# Winding criterion for reversal by stress alone

## Statement

Let a uniformly magnetised film have in-plane magnetisation angle $\varphi$ and anisotropy energy density

$$u=-\tfrac12 K\cos(2\varphi-\psi),\qquad \mathbf K=K(\cos\psi,\sin\psi).$$

The easy axis lies at $\psi/2$, and the barrier between its two directions is $K$ per volume. Let $\varphi$ obey the overdamped, zero-temperature equation $\eta\dot\varphi=-\partial u/\partial\varphi$, with drag coefficient $\eta$, and start in a minimum.

**Criterion.** Take a closed, piecewise smooth cycle of stress on which $\mathbf K\neq0$ and $\tfrac12\eta|\dot\psi|<K$ throughout. After it, the magnetisation settles reversed if and only if $\mathbf K$ has wound an odd number of times about the origin.

**Two-stress cycle.** An ellipse has shape anisotropy $K_0$ with easy axis at angle 0. Equal tensions $\sigma$ act at $\beta_{1,2}=\pi/2\mp\delta$, with $0<\delta<\pi/4$. Four linear ramps, each of duration $T_e$, run in the order 1 on, 2 on, 1 off, 2 off. For isotropic magnetostriction $\lambda>0$, a slow cycle reverses the magnetisation if

$$r\equiv\frac32\,\frac{\lambda\sigma}{K_0}>r_c=\frac{1}{2\cos2\delta},$$

and restores it if $r<r_c$. Here $\sigma$ is the principal stress along $\beta_i$ minus that across it.

## Dimensional analysis

The quantities $K_0$, $\lambda\sigma$, $\eta$ and $T_e$ involve two independent dimensions, energy density and time. The outcome therefore depends on $r$, $\tau=K_0T_e/\eta$ and $\delta$. Write $c=\cos2\delta$, $s=\sin2\delta$, $\varepsilon=\pi/4-\delta$, and $m=K_{\min}/K_0$ for the smallest anisotropy on the cycle.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $r$ | after ramp 1, $\psi\simeq rs+r^2sc$; no reversal | after ramp 1, $\psi\simeq\pi-2\delta-s/r$; slow reversal | $r_c$ |
| $\delta$ | $r_c\simeq\frac12(1+2\delta^2)$ | $r_c\simeq\frac{1}{4\varepsilon}(1+\frac23\varepsilon^2)$ | for slow cycles with $r>\frac12$, reversal is lost as $\delta$ rises through $\cos2\delta=1/(2r)$ |
| $\tau$ | after ramp 2, $\varphi\simeq rs\tau$; no reversal | lag $\varphi-\psi/2\simeq-\tfrac14\eta\dot\psi/K$; reversal if $r>r_c$ | between the bounds below |

For $r>r_c$, reversal is guaranteed by $\tau>r/(2m^2)$ and excluded by $\tau<\pi/[8(1+2r)]$.

For $\pi/8\le\delta<\pi/4$ and $r>r_c$,

$$m=s\,\min\!\left(1,\frac{r}{r_c}-1\right).$$

The gap $m$ thus opens linearly above threshold and saturates at $r=2r_c$. The guaranteed ramp time $r/(2m^2)$ is shortest there, because it falls with $r$ before saturation and rises after it.

The plot below shows the two bounds on $\tau$ against $r$ for $\delta=\pi/6$, where $r_c=$ 1. Reversal is guaranteed above the upper curve and excluded below the lower one; between them the bounds leave the outcome open. The upper bound rises steeply towards the threshold and has its minimum at $r=2r_c$, while the lower bound falls slowly with $r$.

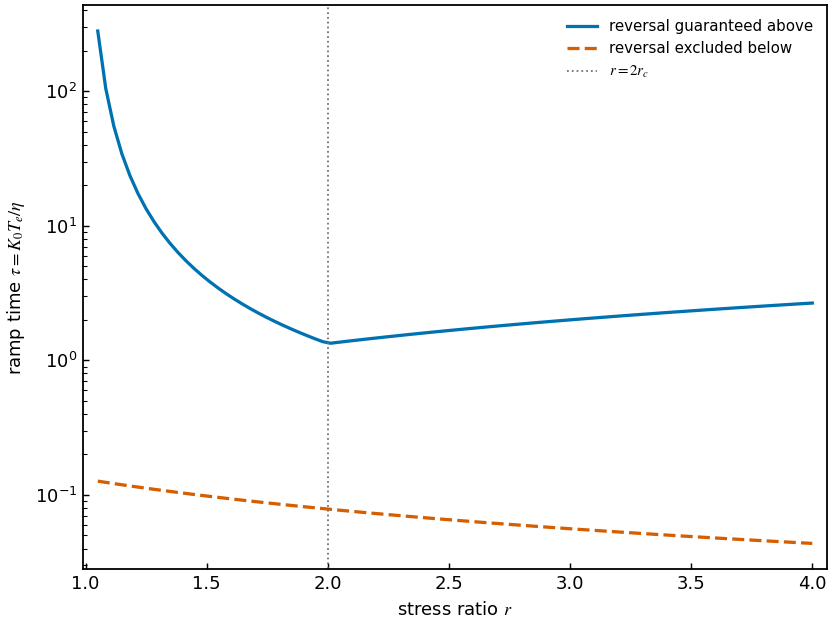

## Numbers for CoFeB on PMN-PT

The model ellipse measures 200 nm × 180 nm × 5 nm at 300 K. Assumed parameters are $K_0=$ 2000 J/m³, $\lambda=$ 3 × 10⁻⁵ and $\eta=$ 10⁻⁷ J s/m³. Electrodes on the PMN-PT are taken to supply the two tensions, with $\delta=\pi/6$, hence $\beta_1=\pi/3$ and $\beta_2=2\pi/3$.

| Quantity | Value |
|---|---|
| threshold stress, $r=r_c$ | 44.4 MPa |
| working stress, $r=2r_c$ | 88.9 MPa |
| barrier at rest, $K_0V/k_BT$ | 68.3 |
| lowest barrier at working stress, $mK_0V/k_BT$ | 59.1 |
| ramp time above which reversal is guaranteed | 66.7 ps |
| ramp time below which it is excluded | 3.93 ps |

The last four rows use $V=\pi/4$ times the product of the three dimensions where a volume enters, and $r=2r_c$ where a stress enters. These values belong to the model.

## Proofs

**Criterion.** Let $x=\varphi-\psi/2$, with $\psi$ followed continuously. Then

$$\eta\dot x=-K\sin2x-\tfrac12\eta\dot\psi .$$

At $x=\pi/4$ the right side is negative, and at $x=-\pi/4$ it is positive, since $\tfrac12\eta|\dot\psi|<K$. Starting from $x=0$, the angle stays within $|x|<\pi/4$ and relaxes to $x=0$ after the cycle. If $\mathbf K$ winds $w$ times, $\psi$ has grown by $2\pi w$ and $\varphi$ by $\pi w$. This is a reversal exactly when $w$ is odd. For small $\dot\psi$, balancing the right side gives the lag in the table.

**Threshold.** Up to a constant, the stress energy $-\frac32\lambda\sigma\cos^2(\varphi-\beta)$ adds $\frac32\lambda\sigma(\cos2\beta,\sin2\beta)$ to $\mathbf K$. In units of $K_0$ the cycle is a rhombus with successive corners

$$P_0=(1,0),\quad P_1=(1-rc,rs),\quad P_2=(1-2rc,0),\quad P_3=(1-rc,-rs).$$

It runs from $P_0$ to $P_2$ through the upper half-plane and returns through the lower. If $2rc>1$, $P_2$ lies on the negative axis and $w=1$. If $2rc<1$, it lies on the positive axis and $w=0$. Expanding the argument of $P_1$ in $r$ or $1/r$ gives the first table row; expanding $1/(2c)$ gives the second.

Switching 1 on and off before 2 retraces each edge, so $w=0$ for every $r$.

**Gap.** The line $P_0P_1$ passes the origin at distance $s$, with its foot at distance $c$ from $P_0$. The line $P_1P_2$ passes at $(2rc-1)s$, with its foot at $(2rc-1)c$ from $P_2$. For $2c^2\le1$ and $r>r_c$, both feet lie on the edges, whose length is $r$. Mirror symmetry covers the other two edges and gives $m$.

**Ramp times.** On an edge $\mathbf K$ moves at speed $rK_0/T_e$, so $|\dot\psi|\le rK_0/(T_eK)$. The condition $\tfrac12\eta|\dot\psi|<K$ then follows from $\tau>r/(2m^2)$.

Conversely, $|\dot\varphi|\le K/\eta\le K_0(1+2r)/\eta$. Over four ramps $|\varphi|\le4\tau(1+2r)$. If this is below $\pi/2$, the magnetisation relaxes back to $\varphi=0$. To first order in $\tau$, $\dot\varphi=K_y/\eta$, whose integral over the first two ramps is $rs\tau$.